# Unity-gain input levels of the resistive-load inverter: a misplaced factor of two

## The wrong attempt

**Lecturer:** The attempt that follows is **wrong**: it mixes two conventions for the transconductance parameter and reaches a false value of $V_{IH}$. Begin with the circuit and the definitions.

**Student:** An n-channel driver has its source grounded, its gate at $V_{in}$ and its drain at $V_{out}$. A resistor $R$ joins the drain to the supply $V_{DD}$, and the output draws no static current. The levels $V_{IL}<V_{IH}$ are the inputs at which $dV_{out}/dV_{in}=-1$.

The driver obeys the square law: gradual channel, constant mobility $\mu$, no current below the threshold $V_T>0$, no contact resistance, and a saturation current independent of drain voltage. With gate capacitance per area $C_{ox}$, channel width $W$ and length $L$, I define

$$k=\mu C_{ox}\frac{W}{L},\qquad a=\frac{1}{kR},\qquad u=V_{in}-V_T,\qquad v=V_{out}.$$

The driver is saturated for $v\ge u>0$ and in the triode region for $v<u$.

**Lecturer:** Take it as a model of an InGaZnO thin-film transistor with a supply of 10 V and a load of 5 MΩ. Assume a mobility of 10 cm²/(V s), a gate capacitance of 20 nF/cm², a width-to-length ratio of 10 and a threshold of 1 V. Then $k$ is 2 µA/V² and $a$ is 0.100 V. All our numbers belong to this model.

**Student:** The driver current equals the load current, $I=(V_{DD}-v)/R$. In saturation,

$$I=\frac{k}{2}u^2,\qquad v=V_{DD}-\frac{u^2}{2a}.\tag{1}$$

The slope is $-u/a$, which equals $-1$ at $u=a$. So $V_{IL}=V_T+a$, or 1.100 V. For the triode region I write

$$I=k\,(2uv-v^2)\qquad\text{(wrong)}.\tag{2}$$

The current balance becomes $a(V_{DD}-v)=2uv-v^2$. Differentiating with respect to $u$ and setting $dv/du=-1$ gives $u=2v-a/2$. Putting that back into the balance gives $v^2=aV_{DD}/3$, so

$$V_{IH}^{\text{wrong}}=V_T+\sqrt{\frac{4V_{DD}}{3kR}}-\frac{1}{2kR}.\tag{3}$$

This is 2.105 V, with an output of 0.577 V.

## The symptom

**Student:** Why should I distrust that? The units are right, the level lies between $V_{IL}$ and the supply, and the output is below the overdrive of 1.10 V, so the triode condition is met.

**Lecturer:** Put the same input into equation (1).

**Student:** It gives an output of 3.90 V. That exceeds the overdrive, so the saturation condition is met too. I have two outputs for one input. Couldn't the circuit have two states?

**Lecturer:** The load current falls strictly as $v$ rises. If the driver current at fixed gate voltage never falls as $v$ rises, the two currents can be equal at no more than one output. Your two solutions therefore require a driver current that drops somewhere. Evaluate both of your laws at the boundary $v=u$.

**Student:** Equation (2) gives $ku^2$, or 2.44 µA. Equation (1) gives $ku^2/2$, or 1.22 µA.

**Lecturer:** That is the symptom. Your current halves abruptly at the point where the two laws have to join, and the second state comes from that jump.

## The faulty line

**Student:** Then I can remove the jump by deleting the $1/2$ in equation (1). The laws join, and my $V_{IH}$ survives. Why blame equation (2)?

**Lecturer:** Continuity shows that the two laws disagree; the definition of $k$ decides between them. Let $\phi(x)$ be the channel potential at distance $x$ from the source. The mobile charge per area has magnitude $C_{ox}(u-\phi)$, so the drift current is

$$I=\mu WC_{ox}(u-\phi)\frac{d\phi}{dx}.$$

The current is the same at every $x$. Integrating from source to drain gives

$$I=k\int_0^v(u-\phi)\,d\phi=k\left(uv-\frac{v^2}{2}\right).\tag{4}$$

At $v=u$ this equals $ku^2/2$, in agreement with equation (1). Equation (2) is twice equation (4), so it is the faulty line. Your repair would describe a transistor twice as wide as ours.

**Student:** But the form $2uv-v^2$ is just another convention. How can a convention change a voltage?

**Lecturer:** It leaves the voltage unchanged if the parameter changes with it. Define $K=k/2$. The pair of laws then reads $I=Ku^2$ and $I=K(2uv-v^2)$. You took the triode law of that pair and put $k$ where $K$ belongs.

## The mended derivation

**Student:** The saturation step stands, so

$$\boxed{V_{IL}=V_T+\frac{1}{kR}}$$

with output $V_{DD}-a/2$. In the triode region, equation (4) gives the balance

$$a(V_{DD}-v)=uv-\frac{v^2}{2}.\tag{5}$$

Differentiating with respect to $u$,

$$-a\frac{dv}{du}=v+(u-v)\frac{dv}{du},\qquad\text{so}\qquad\frac{dv}{du}=-\frac{v}{a+u-v}.$$

The slope is $-1$ when $u=2v-a$. Substituting into equation (5), the terms $-av$ cancel and leave $aV_{DD}=3v^2/2$. Hence $v=\sqrt{2aV_{DD}/3}$ and

$$\boxed{V_{IH}=V_T+\sqrt{\frac{8V_{DD}}{3kR}}-\frac{1}{kR}}$$

This is 2.533 V, with an output of 0.816 V.

**Lecturer:** Each point must lie in the region whose law produced it.

**Student:** The lower one is saturated if $V_{DD}-a/2>a$. The upper one is in the triode region if $2v-a>v$, that is, if $v>a$. Both conditions reduce to

$$kRV_{DD}>\frac{3}{2}.$$

Here $kRV_{DD}$ is 100. An input between ground and the supply can reach the upper level provided $V_{IH}\le V_{DD}$, which also holds.

**Lecturer:** Now express the mended result in terms of $K=k/2$. It becomes $V_{IH}=V_T+\sqrt{4V_{DD}/(3KR)}-1/(2KR)$, the same voltage as before. Equation (3) is this expression with $k$ in place of $K$.

## The size of the error

**Student:** Subtracting equation (3) from the mended level gives

$$V_{IH}-V_{IH}^{\text{wrong}}=\left(1-\frac{1}{\sqrt2}\right)\sqrt{\frac{8aV_{DD}}{3}}-\frac{a}{2}.$$

For $V_{DD}>3a/2$ the square root exceeds $2a$, so the difference exceeds $(3/2-\sqrt2)\,a$ and is positive. My level is too low throughout that range. In our setting it is low by 0.428 V, or 16.9 % of the correct value.

The load resistance $R$ varies in the plot of the unity-gain levels, with $V_{DD}$ held at 10 V, $V_T$ at 1 V and $k$ at 2 µA/V². My wrong level stays between $V_{IL}$ and the mended $V_{IH}$ at every load shown, so it looks plausible while always being too low. As $R$ grows across this range, all three levels fall toward $V_T$ and the error in volts shrinks.

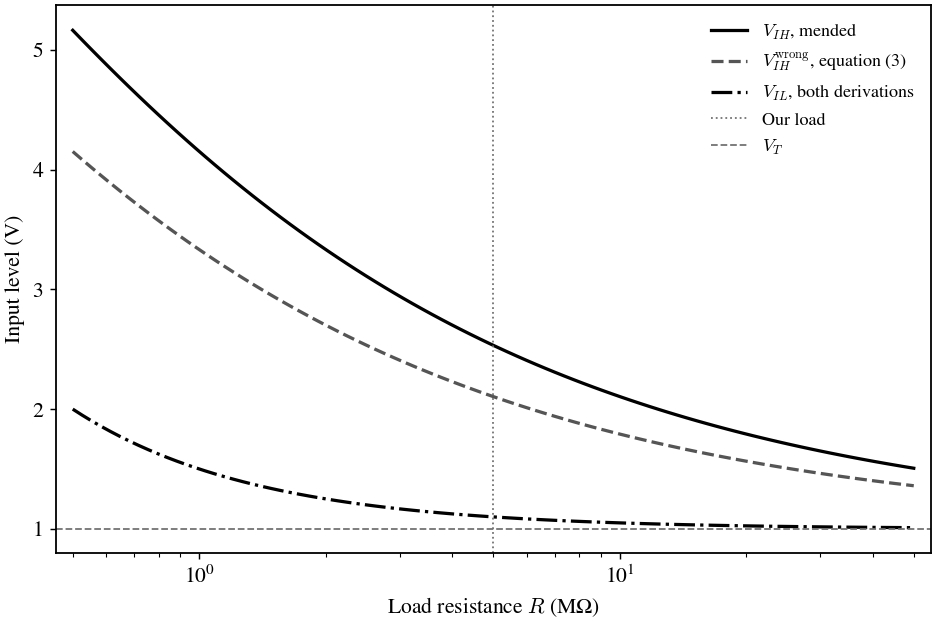

**Lecturer:** Carry that into the noise margins. Define $V_{OH}=V_{DD}$, and let $V_{OL}$ be the output for the input $V_{DD}$. With $b=V_{DD}-V_T+a$, the triode root of equation (5) is

$$V_{OL}=b-\sqrt{b^2-2aV_{DD}}.$$

It lies below $V_T$ here, so an identical following stage is switched off and does deliver $V_{DD}$. Your faulty law gives the same formula with $a/2$ replacing $a$, in $b$ as well. The margins are $NM_L=V_{IL}-V_{OL}$ and $NM_H=V_{OH}-V_{IH}$.

| Quantity | Wrong attempt (V) | Mended (V) | Wrong minus mended (V) |
|---|---|---|---|
| $V_{IL}$ | 1.100 | 1.100 | 0 |
| $V_{IH}$ | 2.105 | 2.533 | -0.428 |
| $V_{OL}$ | 0.055 | 0.111 | -0.055 |
| $NM_L$ | 1.045 | 0.989 | 0.055 |
| $NM_H$ | 7.895 | 7.467 | 0.428 |

**Student:** Both of my margins are too generous, but the high one by just 5.74 %. Can that change a logic value?

**Lecturer:** It can. Let noise pull a high input down to 2.105 V, which your result still accepts. The driver is then saturated, so equation (1) applies: the gain has magnitude 11.0, and the output is 3.90 V where you predicted 0.577 V. That output lies above the correct $V_{IH}$ of 2.533 V, so an identical following stage reads a high where a low was intended.